# The tetrahedron graph, the 6j symbol and the reduction of a triangle

**1. At the node: what is taken as known.** Angular momenta are integers or half-integers in units of $\hbar$, and $[j]=2j+1$. Clebsch–Gordan coefficients follow the Condon–Shortley convention and define the 3j symbol through

$$\langle a\alpha\,b\beta|c\gamma\rangle=(-1)^{a-b+\gamma}\sqrt{[c]}\begin{pmatrix}a&b&c\\ \alpha&\beta&-\gamma\end{pmatrix}.\tag{1}$$

Three angular momenta form a *triad* if they satisfy the triangle inequalities and have an integer sum. Let $U^j$ be the unitary matrix of a rotation for angular momentum $j$. An array is *invariant* if, for every rotation, applying the appropriate $U^j$ to each index leaves it unchanged. Four standard properties of the 3j symbol are the premises.

- (a) It is real, and it vanishes unless $(a,b,c)$ is a triad and the projections add to zero.
- (b) A cyclic permutation of its columns leaves it unchanged. Exchanging two columns, or reversing all three projections, multiplies it by $(-1)^{a+b+c}$.
- (c) For a triad, the sum of its squares over all projections is 1.
- (d) For a triad, the invariant arrays with three indices are the multiples of the 3j symbol. For any other three angular momenta an invariant array is zero. This follows from the Clebsch–Gordan series, in which each resultant occurs once.

A *node* with three legs stands for one 3j symbol. By (b), the cyclic order of the legs fixes its value, and reversing that order costs $(-1)^{a+b+c}$. In the phases below, an exponent that is an integer may be negated, and twice an integer may be dropped.

**2. At the line: why it needs an arrow.** A *line* joins two legs with the same $j$ and stands for summation over both projections with the matrix

$$\epsilon^j_{mm'}=(-1)^{j+m}\,\delta_{m',-m}.\tag{2}$$

The first index belongs to the tail of the arrow and the second to its head. Transposition changes the exponent by $2m$, which has the parity of $2j$. Reversing an arrow therefore costs $(-1)^{2j}$.

The singlet coefficients are $\langle jm\,jm'|00\rangle=(-1)^{j-m}\delta_{m',-m}/\sqrt{[j]}$, so $\epsilon$ is a multiple of an invariant array: $U\epsilon U^{\mathsf T}=\epsilon$. Take the complex conjugate, use that $\epsilon$ is real, and multiply by $U^{\mathsf T}$ on the left and by $U$ on the right. Unitarity gives

$$U^{\mathsf T}\epsilon\,U=\epsilon.\tag{3}$$

Two equal rotations that meet on a line thus cancel.

**3. At the triangle: where its phase comes from.** Introduce three nodes, each assumed to carry a triad:

$$A=\begin{pmatrix}j_1&l_2&l_3\\ m_1&\mu_2&-\mu_3\end{pmatrix},\quad B=\begin{pmatrix}l_1&j_2&l_3\\ -\mu_1&m_2&\mu_3\end{pmatrix},\quad C=\begin{pmatrix}l_1&l_2&j_3\\ \mu_1&-\mu_2&m_3\end{pmatrix}.$$

Run the line $l_1$ from $C$ to $B$, the line $l_2$ from $A$ to $C$, and the line $l_3$ from $B$ to $A$. By (2), each line has $\mu_i$ at its tail and $-\mu_i$ at its head, and it supplies $(-1)^{l_i+\mu_i}$. The triangle, with free legs $j_1,j_2,j_3$, has the value

$$T_{m_1m_2m_3}=\sum_{\mu_1\mu_2\mu_3}(-1)^{\Phi}ABC,\qquad \Phi=l_1+l_2+l_3+\mu_1+\mu_2+\mu_3.\tag{4}$$

Each $l_i+\mu_i$ is an integer, so $T$ is real. Property (a) requires

$$\mu_2=\mu_3-m_1,\qquad \mu_1=\mu_3+m_2,\qquad m_3=\mu_2-\mu_1.\tag{5}$$

These conditions are compatible when $m_1+m_2+m_3=0$. They then leave one $\mu$ free, so (4) is in effect a single sum.

**4. At "the triangle is proportional to a node".** Each of $A$, $B$, $C$ is invariant and may be replaced in (4) by its rotated copy. This inserts nine rotation matrices. Six of them meet in pairs on the three inner lines and cancel by (3). The other three act on the free legs:

$$T_{m_1m_2m_3}=\sum_{n_1n_2n_3}U^{j_1}_{m_1n_1}U^{j_2}_{m_2n_2}U^{j_3}_{m_3n_3}\,T_{n_1n_2n_3}.$$

Hence $T$ is invariant. By (d) it vanishes if $(j_1,j_2,j_3)$ is not a triad. For a triad, which is assumed from here on,

$$T_{m_1m_2m_3}=W\,D,\qquad D=\begin{pmatrix}j_1&j_2&j_3\\ m_1&m_2&m_3\end{pmatrix},\tag{6}$$

where the number $W$ depends on the six angular momenta and on none of the projections.

**5. At "closing the graph".** Multiply (6) by $D$ and sum over $m_1,m_2,m_3$. By (c),

$$W=\sum_{m_1m_2m_3}\ \sum_{\mu_1\mu_2\mu_3}(-1)^{\Phi}ABCD.\tag{7}$$

To read (7) as a graph, the three sums over $m_i$ must be lines in the sense of (2). Attach a node $(j_1,j_2,j_3)$ to the free legs, with all three arrows leaving it. Its projections are then $-m_i$, and together with its lines it contributes

$$(-1)^{j_1+j_2+j_3-m_1-m_2-m_3}\begin{pmatrix}j_1&j_2&j_3\\ -m_1&-m_2&-m_3\end{pmatrix}=D,$$

by (a) and (b). So (7) is the value of a closed graph with four nodes, each joined to the other three: a tetrahedron. With each line written as tail followed by head, its *standard form* is

| Line | $j_1$ | $j_2$ | $j_3$ | $l_1$ | $l_2$ | $l_3$ |
|---|---|---|---|---|---|---|
| Tail, head | $DA$ | $DB$ | $DC$ | $CB$ | $AC$ | $BA$ |

The cyclic orders are the column orders of $A,B,C,D$. The lines $j_i$ and $l_i$ share no node, so they are opposite edges.

**6. At "this is the 6j symbol": the sign and the normalisation.** Define the 6j symbol by the overlap of two ways of coupling $j_1,j_2,l_1$ to the total $l_2$:

$$\langle (j_1j_2)j_3,l_1;l_2\,|\,j_1,(j_2l_1)l_3;l_2\rangle=(-1)^{j_1+j_2+l_1+l_2}\sqrt{[j_3][l_3]}\begin{Bmatrix}j_1&j_2&j_3\\ l_1&l_2&l_3\end{Bmatrix}.\tag{8}$$

The symbol is set to zero if one of the four triads fails. By Schur's lemma the overlap is independent of the total projection, so we may sum over that projection and divide by $[l_2]$.

Expand both states in the uncoupled basis, and name the projections of $j_3,l_1,l_2,l_3$ as $-m_3,-\mu_1,-\mu_2,-\mu_3$. Each term is a product of four Clebsch–Gordan coefficients, which (1) and (b) turn into the four nodes:

$$\begin{aligned}
\langle j_1m_1\,j_2m_2|j_3,-m_3\rangle&=(-1)^{j_1-j_2-m_3}\sqrt{[j_3]}\;D,\\
\langle j_3,-m_3\;l_1,-\mu_1|l_2,-\mu_2\rangle&=(-1)^{2l_1+l_2+\mu_2}\sqrt{[l_2]}\;C,\\
\langle j_2m_2\;l_1,-\mu_1|l_3,-\mu_3\rangle&=(-1)^{2l_1+l_3+\mu_3}\sqrt{[l_3]}\;B,\\
\langle j_1m_1\;l_3,-\mu_3|l_2,-\mu_2\rangle&=(-1)^{2l_3+l_2+\mu_2}\sqrt{[l_2]}\;A.
\end{aligned}$$

The second line uses a cyclic permutation and a reversal of projections. The third and fourth each use one exchange of columns. In these three lines the exponent is the sum of the triad minus the exponent supplied by (1).

With $m_3=\mu_2-\mu_1$ from (5), the four exponents add to

$$\Phi+(j_1+j_2+l_1+l_2)+2(l_1+l_3-j_2).$$

The last term is even, because $(l_1,j_2,l_3)$ is a triad. The two factors $\sqrt{[l_2]}$ cancel the divisor $[l_2]$. The overlap is therefore $(-1)^{j_1+j_2+l_1+l_2}\sqrt{[j_3][l_3]}\,W$, and comparison with (8) shows that **the tetrahedron $W$ is the 6j symbol**. Equation (6) becomes the reduction of a triangle to a node:

$$\begin{aligned}
\sum_{\mu_1\mu_2\mu_3}&(-1)^{\Phi}\begin{pmatrix}j_1&l_2&l_3\\ m_1&\mu_2&-\mu_3\end{pmatrix}\begin{pmatrix}l_1&j_2&l_3\\ -\mu_1&m_2&\mu_3\end{pmatrix}\begin{pmatrix}l_1&l_2&j_3\\ \mu_1&-\mu_2&m_3\end{pmatrix}\\
&=\begin{pmatrix}j_1&j_2&j_3\\ m_1&m_2&m_3\end{pmatrix}\begin{Bmatrix}j_1&j_2&j_3\\ l_1&l_2&l_3\end{Bmatrix}.
\end{aligned}\tag{9}$$

If a triad fails, both sides vanish, so (9) holds for all integer and half-integer arguments.

**7. At "by the symmetry of the tetrahedron": why no phase survives.** Every pair of nodes is joined, so each of the 24 permutations of the nodes is an automorphism of the underlying graph. Renaming the nodes leaves the sum (7) unchanged. The renamed graph, however, must be returned to standard form before it can be read as a 6j symbol, and this may require reversing cyclic orders and arrows.

For the cyclic orders, write each node followed by its neighbours in the order of its legs: $ADCB$, $BCDA$, $CBAD$, $DABC$. All four words are odd permutations of $ABCD$. A cyclic shift of the last three letters preserves the parity of a word, and an exchange of two changes it. A node thus has the standard order when its word is odd, and the reversed order when its word is even.

An even renaming consequently preserves all four orders, and an odd renaming reverses all four. Each line belongs to two nodes, so reversing all four costs

$$(-1)^{2(j_1+j_2+j_3+l_1+l_2+l_3)}=(-1)^{2(l_1+l_2+l_3)},\tag{10}$$

where the triad at $D$ has been used.

For the arrows, apply three renamings to the standard form. A star marks an arrow that now opposes the standard direction between its two nodes.

| Renaming | $j_1$ | $j_2$ | $j_3$ | $l_1$ | $l_2$ | $l_3$ |
|---|---|---|---|---|---|---|
| $A\to B\to C\to A$ | $DB$ | $DC$ | $DA$ | $AC$ | $BA$ | $CB$ |
| $A\leftrightarrow B$ | $DB$ | $DA$ | $DC$ | $CA^*$ | $BC^*$ | $AB^*$ |
| $A\leftrightarrow B,\ C\leftrightarrow D$ | $CB$ | $CA^*$ | $CD^*$ | $DA$ | $BD^*$ | $AB^*$ |

The first renaming is even and reverses no arrow, so it costs nothing. The second is odd and reverses $l_1,l_2,l_3$. Its arrows supply $(-1)^{2(l_1+l_2+l_3)}$, which cancels (10). The third is even and reverses $j_2,j_3,l_2,l_3$, with the exponent

$$2(j_2+j_3+l_2+l_3)=2(j_1+j_2+j_3)+2(j_1+l_2+l_3)-4j_1.$$

Each term on the right is even. Reading off which label occupies each standard position gives, in the order of the table,

$$\begin{Bmatrix}j_1&j_2&j_3\\ l_1&l_2&l_3\end{Bmatrix}=\begin{Bmatrix}j_3&j_1&j_2\\ l_3&l_1&l_2\end{Bmatrix}=\begin{Bmatrix}j_2&j_1&j_3\\ l_2&l_1&l_3\end{Bmatrix}=\begin{Bmatrix}l_1&l_2&j_3\\ j_1&j_2&l_3\end{Bmatrix}.\tag{11}$$

The first two renamings generate the six permutations that fix $D$, which are the permutations of the columns. The third and its two conjugates under the first move $D$ to each of the other nodes. They exchange the upper and lower entries in two columns. Together these generate all $6\times4=24$ automorphisms. Since (11) holds for arbitrary labels, **all 24 leave the 6j symbol unchanged, without a phase**.

**8. At the matrix element: where the triangle is hidden.** Take the Wigner–Eckart theorem for a tensor operator of integer rank $k$ in the convention

$$\langle jm|X^k_q|jm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j\\ -m&q&m'\end{pmatrix}\langle j\|X^k\|j\rangle.\tag{12}$$

Let $X^k$ act on the first part of a coupled state $|(LS)JM\rangle$ and as the identity on the second. Uncoupling the bra and the ket gives

$$\langle (LS)JM|X^k_q|(LS)JM'\rangle=\sum_{mm'\sigma}\langle Lm\,S\sigma|JM\rangle\,\langle Lm|X^k_q|Lm'\rangle\,\langle Lm'\,S\sigma|JM'\rangle.$$

The three factors are the nodes of comment 3, with

$$(j_1,j_2,j_3)=(J,k,J),\qquad (m_1,m_2,m_3)=(-M,q,M'),$$

$$(l_1,l_2,l_3)=(L,S,L),\qquad (\mu_1,\mu_2,\mu_3)=(-m',\sigma,-m).$$

By (1), (12) and (b) they equal, in order,

$$(-1)^{2S+J-M}\sqrt{[J]}\,A,\qquad (-1)^{3L+k-m}\langle L\|X^k\|L\rangle\,B,\qquad (-1)^{2S+J-M'}\sqrt{[J]}\,C.$$

With $M'=\mu_2-\mu_1$, the exponents add to

$$\Phi+(J-M)+(L+S+J+k)+2(S-\sigma),$$

and the last term is even. Equation (9) reduces the sum to one node. That node and the factor $(-1)^{J-M}$ reproduce the form (12) for the coupled state, which leaves

$$\langle (LS)J\|X^k\|(LS)J\rangle=(-1)^{L+S+J+k}\,[J]\begin{Bmatrix}J&k&J\\ L&S&L\end{Bmatrix}\langle L\|X^k\|L\rangle.\tag{13}$$

No step required $L$ to be an integer. Reversing the order of coupling multiplies both bra and ket by $(-1)^{L+S-J}$, and these signs cancel. For an operator on the second part, (13) therefore holds with $L$ and $S$ interchanged.

**9. At the Landé factor: two tetrahedra.** Assume a level with definite nonzero $L$, $S$ and $J$ (Russell–Saunders coupling). Treat a field $B_0$ along $z$ to first order in

$$H_Z=\mu_BB_0\,(L_z+g_sS_z),$$

where $\mu_B$ is the Bohr magneton and the spin factor $g_s$ is taken positive. The standard 3j value

$$\begin{pmatrix}j&1&j\\ -m&0&m\end{pmatrix}=(-1)^{j-m}\frac{m}{\rho_j},\qquad \rho_j=\sqrt{j(j+1)(2j+1)},\tag{14}$$

inserted in (12) with $\langle jm|j_z|jm\rangle=m$, gives $\langle j\|\mathbf j\|j\rangle=\rho_j$.

By (12), any vector operator within the level is a multiple of $\mathbf J$, the multiplier being the ratio of reduced matrix elements. Write $\mathbf L\to\gamma_L\mathbf J$ and $\mathbf S\to\gamma_S\mathbf J$. Equation (13) with $k=1$ yields

$$\gamma_L=(-1)^{L+S+J+1}[J]\frac{\rho_L}{\rho_J}W_L,\qquad \gamma_S=(-1)^{L+S+J+1}[J]\frac{\rho_S}{\rho_J}W_S,\tag{15}$$

$$W_L=\begin{Bmatrix}J&1&J\\ L&S&L\end{Bmatrix},\qquad W_S=\begin{Bmatrix}J&1&J\\ S&L&S\end{Bmatrix}.$$

The first-order shifts are then

$$\Delta E_M=g_J\,\mu_BB_0M,\qquad g_J=\gamma_L+g_s\gamma_S.\tag{16}$$

A second route fixes the multipliers in closed form. Since $\mathbf J$ has no matrix elements leading out of the level, $\langle\mathbf J\cdot\mathbf L\rangle=\gamma_LJ(J+1)$. Squaring $\mathbf S=\mathbf J-\mathbf L$ then gives

$$\gamma_L=\frac{J(J+1)+L(L+1)-S(S+1)}{2J(J+1)},\qquad \gamma_S=1-\gamma_L,\tag{17}$$

where the second relation follows from $\mathbf L+\mathbf S=\mathbf J$.

**10. At the numbers: Er³⁺, ${}^4I_{15/2}$.** The term symbol specifies $S=3/2$, $L=6$ and $J=15/2$. We assume pure Russell–Saunders coupling, so the results belong to this model of the ion.

By (6), each tetrahedron can be found from one open triangle whose node $D$ is nonzero. Choose $M=M'=5/2$ and $q=0$. The orbital projection is then $m=M-\sigma$, and each triangle has four terms $(-1)^\Phi ABC$. The orbital triangle has $(\mu_1,\mu_2,\mu_3)=(-m,\sigma,-m)$. The spin triangle, with $L$ and $S$ interchanged, has $(-\sigma,m,-\sigma)$.

| $\sigma$ | $m$ | Orbital triangle | Spin triangle |
|---|---|---|---|
| $3/2$ | 1 | -0.0007054 | -0.0063840 |
| $1/2$ | 2 | -0.0026454 | -0.0039900 |
| $-1/2$ | 3 | -0.0017636 | 0.0017733 |
| $-3/2$ | 4 | -0.0002351 | 0.0005320 |
| Sum $T$ | | -0.0053495 | -0.0080687 |

By (14) the node is $D$ = -0.078278. Dividing the two sums by it gives $W_L$ = 0.068340 and $W_S$ = 0.103078.

In (15) the phase is $+1$ and $[J]=16$, while $\rho_L$ = 23.367, $\rho_S$ = 3.8730 and $\rho_J$ = 31.937. Hence $\gamma_L$ = 0.8000 and $\gamma_S$ = 0.2000. These agree with (17), which for $J=L+S$ reduces to $\gamma_L=L/J=4/5$ and $\gamma_S=S/J=1/5$.

Do the two routes also agree for the other levels of the term, where the phase in (15) alternates with $J$? The plot shows $\gamma_L$ and $\gamma_S$ at fixed $L=6$ and $S=3/2$, with points from the tetrahedra in (15) for the four allowed values $J=9/2,\dots,15/2$ and curves from (17) with $J$ treated as continuous. The points lie on the curves, sign included: in the two levels of smallest $J$, $\gamma_S$ is negative and $\gamma_L$ exceeds 1.

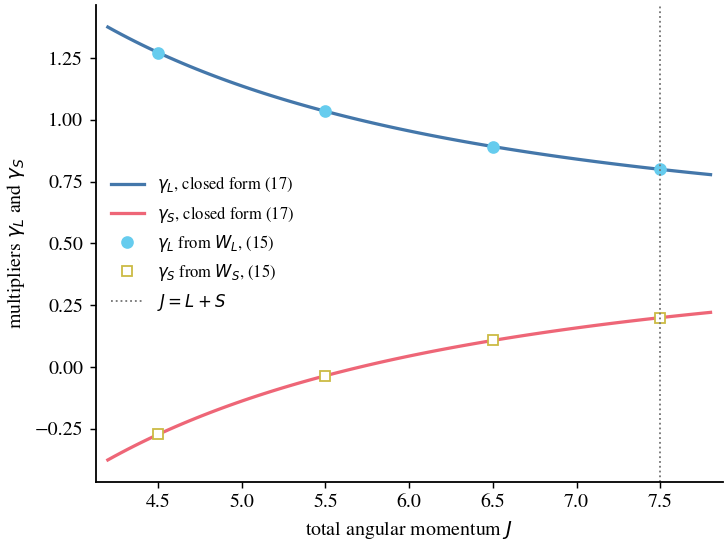

Equation (16) gives $g_J=(4+g_s)/5$, which is $6/5$ for $g_s=2$. With the free-electron value $g_s$ = 2.00232, the Landé factor of the model level is $g_J$ = 1.20046. In a field of 1 T its 16 sublevels are equally spaced, to first order, by 0.06949 meV.